# Why does a cascade of $N$ identical stages lose bandwidth as $\sqrt{2^{1/N}-1}$?

## Question

I am working through a four-stage CMOS limiting amplifier in which every stage has a small-signal 3 dB bandwidth of 20 GHz. All four poles sit at the same frequency, so my first guess was that the whole chain also has 20 GHz. My second guess was that the four time constants add, which would leave a quarter of that. The formula for identical non-interacting stages gives neither: it multiplies the stage bandwidth by $\sqrt{2^{1/N}-1}$, or by about 0.83$/\sqrt N$ for large $N$.

How is this derived, and why does a square root appear? What can "non-interacting" mean when each stage has to drive the input capacitance of the next? And if the bandwidth shrinks, what do I gain by cascading?

## Answer

The gains of the stages multiply, so their losses in decibels add. The chain is 3 dB down where each stage has lost one $N$th of that amount. The loss of a single pole starts quadratically in frequency, and this turns the factor $1/N$ in loss into a factor $1/\sqrt N$ in bandwidth for large $N$. The steps follow.

### Premises and conventions

1. **Linearity.** Every stage is linear and time-invariant about its operating point. For a limiting amplifier this means that the input is small enough for no stage, including the last, to limit.
2. **One pole per stage.** Stage $k$ is a current source $g_m v_{k-1}$, controlled by its input voltage $v_{k-1}$, that draws current from its output node, whose voltage is $v_k$. A resistance $R$ and a capacitance $C$ connect that node to signal ground. The quantities $g_m$, $R$ and $C$ are positive and independent of frequency.
3. **No interaction.** No element carries a signal from the output of a stage back to its input. The input of a stage is a fixed capacitance, which is counted in the $C$ of the node that drives it.
4. **Identical stages.** All $N$ stages have the same $g_m$, $R$ and $C$. This includes the last one, whose $R$ and $C$ contain the external load. An ideal voltage source $v_0$ drives the first.

Sinusoidal signals are written $v_k(t)=\mathrm{Re}\,(V_k e^{j\omega t})$, with $j^2=-1$ and $\omega=2\pi f$. Gain means voltage gain. The **3 dB bandwidth** is the frequency $f$ at which the squared magnitude of the gain has fallen to half its value at $f=0$. In decibels that drop is $10\log_{10}2$, or 3.01 dB.

### Step 1: one stage

Kirchhoff's current law at output node $k$ says that the currents into the controlled source, the resistor and the capacitor sum to zero:

$$g_m v_{k-1}+\frac{v_k}{R}+C\,\frac{dv_k}{dt}=0 .$$

The free solution of this equation decays as $e^{-t/\tau}$, with $\tau=RC$, so a sinusoidal drive leads to a sinusoidal steady state. In that state $d/dt$ becomes multiplication by $j\omega$:

$$g_m V_{k-1}+\left(\frac1R+j\omega C\right)V_k=0 . \tag{1}$$

Solving for the ratio of output to input gives

$$H_1(f)=\frac{V_k}{V_{k-1}}=-\frac{A_1}{1+jf/B_1},\qquad A_1=g_mR,\qquad B_1=\frac{1}{2\pi RC}. \tag{2}$$

Since $|1+jx|^2=1+x^2$ for real $x$,

$$|H_1(f)|^2=\frac{A_1^2}{1+(f/B_1)^2}.$$

This equals $A_1^2$ at $f=0$ and $A_1^2/2$ at $f=B_1$. The pole frequency $B_1$ is therefore the 3 dB bandwidth of one stage.

### Step 2: the cascade

Equation (1) contains $V_{k-1}$ and $V_k$, but not $V_{k+1}$. That is the meaning of "non-interacting". The next stage does load node $k$, but its load is a fixed capacitance that is already part of $C$. Accordingly, $B_1$ is the bandwidth of a stage *with its load attached*.

The node equations can then be solved one after another from the input, and each gives the same ratio (2). The overall gain is their product:

$$H_N(f)=\frac{V_N}{V_0}=\frac{V_1}{V_0}\,\frac{V_2}{V_1}\cdots\frac{V_N}{V_{N-1}}=\frac{(-A_1)^N}{(1+jf/B_1)^N}.$$

The magnitude of a product is the product of the magnitudes. Dividing the squared magnitude by its value $A_1^{2N}$ at zero frequency gives the normalised response

$$G_N(f)=\frac{|H_N(f)|^2}{|H_N(0)|^2}=\left[1+\left(\frac{f}{B_1}\right)^2\right]^{-N}. \tag{3}$$

Both the stage gain and the sign inversions have dropped out. Equation (3) also rules out your first guess: at $f=B_1$ each stage contributes a factor $1/2$, so $G_N(B_1)=2^{-N}$. For $N>1$ this is already below one half.

### Step 3: the half-power frequency

For $f\ge0$ the function $G_N$ is continuous and falls strictly from 1 towards 0. It therefore passes through $1/2$ at a single frequency $B_N$, which satisfies

$$\left[1+\left(\frac{B_N}{B_1}\right)^2\right]^{N}=2 .$$

The bracket is real and positive, so we take the positive real $N$th root:

$$1+\left(\frac{B_N}{B_1}\right)^2=2^{1/N}.$$

Subtracting 1 and taking the positive square root gives the result, valid under premises 1 to 4 for every integer $N\ge1$:

$$\boxed{\,B_N=B_1\sqrt{2^{1/N}-1}\,} \tag{4}$$

For $N=1$ it returns $B_1$. Because $2^{1/N}$ decreases as $N$ grows, each added stage lowers the bandwidth. At $f=B_N$ the squared gain of each stage is down by the factor $2^{-1/N}$, so each supplies $(10\log_{10}2)/N$ decibels of the total drop.

Read backwards, (4) is a design rule. To reach an overall bandwidth $B$, each stage needs

$$B_1=\frac{B}{\sqrt{2^{1/N}-1}} . \tag{5}$$

### Step 4: large $N$, with an error bound

Put $u=(\ln2)/N$, so that $2^{1/N}=e^u$. Multiplying and dividing by $u$ under the root splits (4) into two factors:

$$B_N=\tilde B_N\sqrt{\frac{e^u-1}{u}},\qquad \tilde B_N=B_1\sqrt{\frac{\ln2}{N}} . \tag{6}$$

To bound the second factor, write it with an integral:

$$\frac{e^u-1}{u}=\int_0^1e^{us}\,ds .$$

For $u>0$ and $0<s<1$ the integrand lies strictly between 1 and $e^u$, and so does the integral. Taking square roots, with $e^{u/2}=2^{1/(2N)}$, gives

$$\tilde B_N<B_N<2^{1/(2N)}\,\tilde B_N . \tag{7}$$

The factor $2^{1/(2N)}$ tends to 1 as $N\to\infty$, so $B_N/\tilde B_N\to1$ and

$$\boxed{\,B_N\simeq\sqrt{\ln2}\;\frac{B_1}{\sqrt N}\quad\text{for large }N\,}$$

The coefficient in your shortcut is $\sqrt{\ln2}$ = 0.8326. By (7), the shortcut underestimates the bandwidth for every $N$. Its relative shortfall $1-\tilde B_N/B_N$ is less than $1-e^{-u/2}$, which in turn is less than $u/2=(\ln2)/(2N)$.

Step 4 confines the bandwidth between the two bounds (7), which the plot shows on logarithmic axes with the exact result (4), for $B_1$ = 20 GHz and with $N$ treated as continuous. The bounds close in on the exact curve as $N$ grows, and its slope approaches $-1/2$. For every $N>1$ the bandwidth lies below your first guess, $B_1$, and above your second, $B_1/N$; four stages give 8.70 GHz.

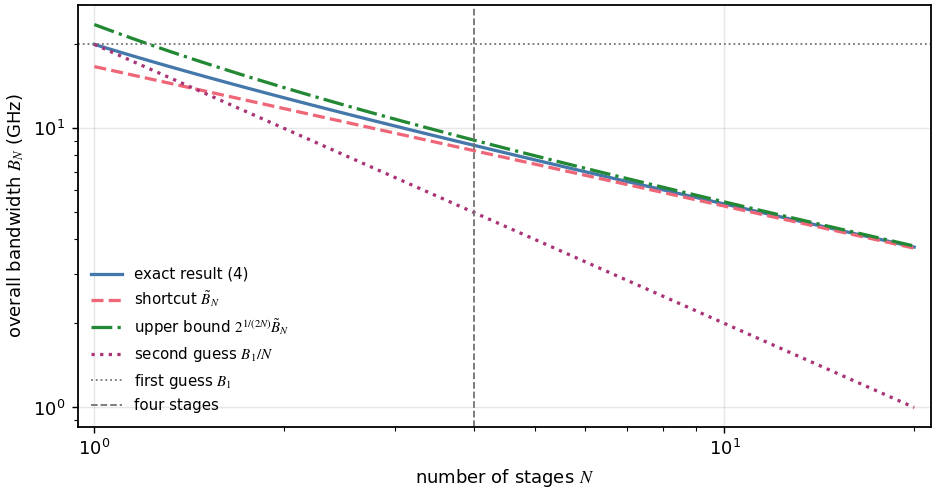

The corrections follow from the exponential series,

$$\frac{e^u-1}{u}=1+\frac u2+\frac{u^2}{6}+O(u^3).$$

Insert $z=u/2+u^2/6+O(u^3)$ into $\sqrt{1+z}=1+z/2-z^2/8+O(z^3)$. The term linear in $u$ is $u/4$, and the quadratic terms are $u^2/12-u^2/32=5u^2/96$. Hence

$$B_N=\tilde B_N\left[1+\frac{\ln2}{4N}+\frac{5(\ln2)^2}{96N^2}+O(N^{-3})\right]. \tag{8}$$

### Step 5: why the time constants do not simply add

**In frequency.** The logarithm of (3) is $-N\ln[1+(f/B_1)^2]$, whose expansion begins with $-N(f/B_1)^2$. Holding this loss fixed as $N$ grows requires $f$ to scale as $1/\sqrt N$. Setting $f=yB_1/\sqrt N$ with $y$ fixed, the limit that defines the exponential function gives

$$G_N=\left(1+\frac{y^2}{N}\right)^{-N}\longrightarrow e^{-y^2}.$$

On this scale the response tends to a Gaussian. It equals one half at $y=\sqrt{\ln2}$, in agreement with Step 4.

**In time.** Divide out the zero-frequency gain. One stage then has the impulse response $h_1(t)=e^{-t/\tau}/\tau$ for $t\ge0$, and zero before, because $\int_0^\infty h_1e^{-j\omega t}dt=1/(1+j\omega\tau)$. By the convolution theorem, multiplying transfer functions convolves impulse responses, and the cascade has

$$h_N(t)=\frac{t^{N-1}e^{-t/\tau}}{(N-1)!\,\tau^N},\qquad t\ge0 .$$

This follows by induction. It holds for $N=1$, and one more convolution gives

$$\int_0^t h_N(t')\,h_1(t-t')\,dt'=\frac{e^{-t/\tau}}{(N-1)!\,\tau^{N+1}}\int_0^t t'^{\,N-1}dt'=h_{N+1}(t).$$

With $\int_0^\infty t^m e^{-t/\tau}dt=m!\,\tau^{m+1}$, the area under $h_N$ is 1, and its first two moments are

$$\langle t\rangle=N\tau,\qquad \langle t^2\rangle=N(N+1)\tau^2 .$$

The root-mean-square width of the response is therefore

$$\sigma_N=\sqrt{\langle t^2\rangle-\langle t\rangle^2}=\sqrt N\,\tau .$$

So the time constants do add, as in your second guess, but their sum is the mean *delay*. A pure delay multiplies the transfer function by a factor of unit magnitude and leaves the bandwidth unchanged. The *spread* of the response adds in quadrature. Using $\tau=1/(2\pi B_1)$ and (6), the product $B_N\sigma_N$ tends to the constant $\sqrt{\ln2}/(2\pi)$, so for large $N$ the bandwidth is inversely proportional to that spread.

### Step 6: what cascading gains

Add the premise that $g_m$ and $C$ are fixed while $R$ can be chosen freely. By (2), the gain-bandwidth product of one stage is then independent of $R$:

$$f_{\mathrm{GB}}=A_1B_1=\frac{g_m}{2\pi C}.$$

For a total zero-frequency gain of magnitude $A$, each stage needs $A_1=A^{1/N}$ and so has $B_1=f_{\mathrm{GB}}A^{-1/N}$. Equation (4) becomes

$$B_N=f_{\mathrm{GB}}\,A^{-1/N}\sqrt{2^{1/N}-1}. \tag{9}$$

A single stage with the whole gain $A$ would have the bandwidth $f_{\mathrm{GB}}/A$. The cascade is wider than that by the factor

$$A^{1-1/N}\sqrt{2^{1/N}-1}. \tag{10}$$

For $N\ge2$ this factor increases with $A$, and it exceeds 1 when $A>(2^{1/N}-1)^{-N/[2(N-1)]}$. Above that gain, the bandwidth won by asking less gain of each stage outweighs the shrinkage.

### Numerical illustration: the four-stage limiting amplifier

Take $N$ = 4 and $B_1$ = 20 GHz, with the amplifier below its limiting level and each CMOS stage described by the model of premises 1 to 4. Equation (4) gives a shrinkage factor of 0.435, so the overall bandwidth is

**$B_4$ = 8.70 GHz,**

less than half that of one stage. At this frequency each stage is 0.753 dB down. At 20 GHz the chain is 12.0 dB down.

Since later stages do not act back on earlier nodes, (4) also gives the bandwidth from the input to each intermediate node:

| Stages passed | Bandwidth from (4), GHz | Shortcut from (6), GHz | Shortfall, % |
|---|---|---|---|
| 1 | 20 | 16.7 | 16.7 |
| 2 | 12.9 | 11.8 | 8.5 |
| 3 | 10.2 | 9.61 | 5.7 |
| 4 | 8.70 | 8.33 | 4.3 |

For four stages the bounds (7) are 8.33 GHz and 9.08 GHz. Keeping the first correction in (8) moves the shortcut to 8.69 GHz. The stage time constant is 7.96 ps, so the mean delay is 31.8 ps and the root-mean-square width of the impulse response is 15.9 ps.

To put numbers on the gain, assume a stage gain $A_1$ = 3 and a node capacitance $C$ = 25 fF. These are parameters of the model, and the bandwidths above do not depend on them. Equation (2) then requires $R$ = 318 Ω and $g_m$ = 9.42 mS. The model has $f_{\mathrm{GB}}$ = 60 GHz and a total gain $A$ = 81, or 38.2 dB.

That gain is above the break-even value of 3.03 for four stages. One model stage with the same $g_m$, $C$ and total gain would reach 0.741 GHz, so by (10) the cascade is 11.7 times wider.

For the whole chain to reach 20 GHz, equation (5) requires 46.0 GHz per stage. At the same total gain, equation (9) then requires the gain-bandwidth product of each model stage to rise from 60 GHz to 138 GHz.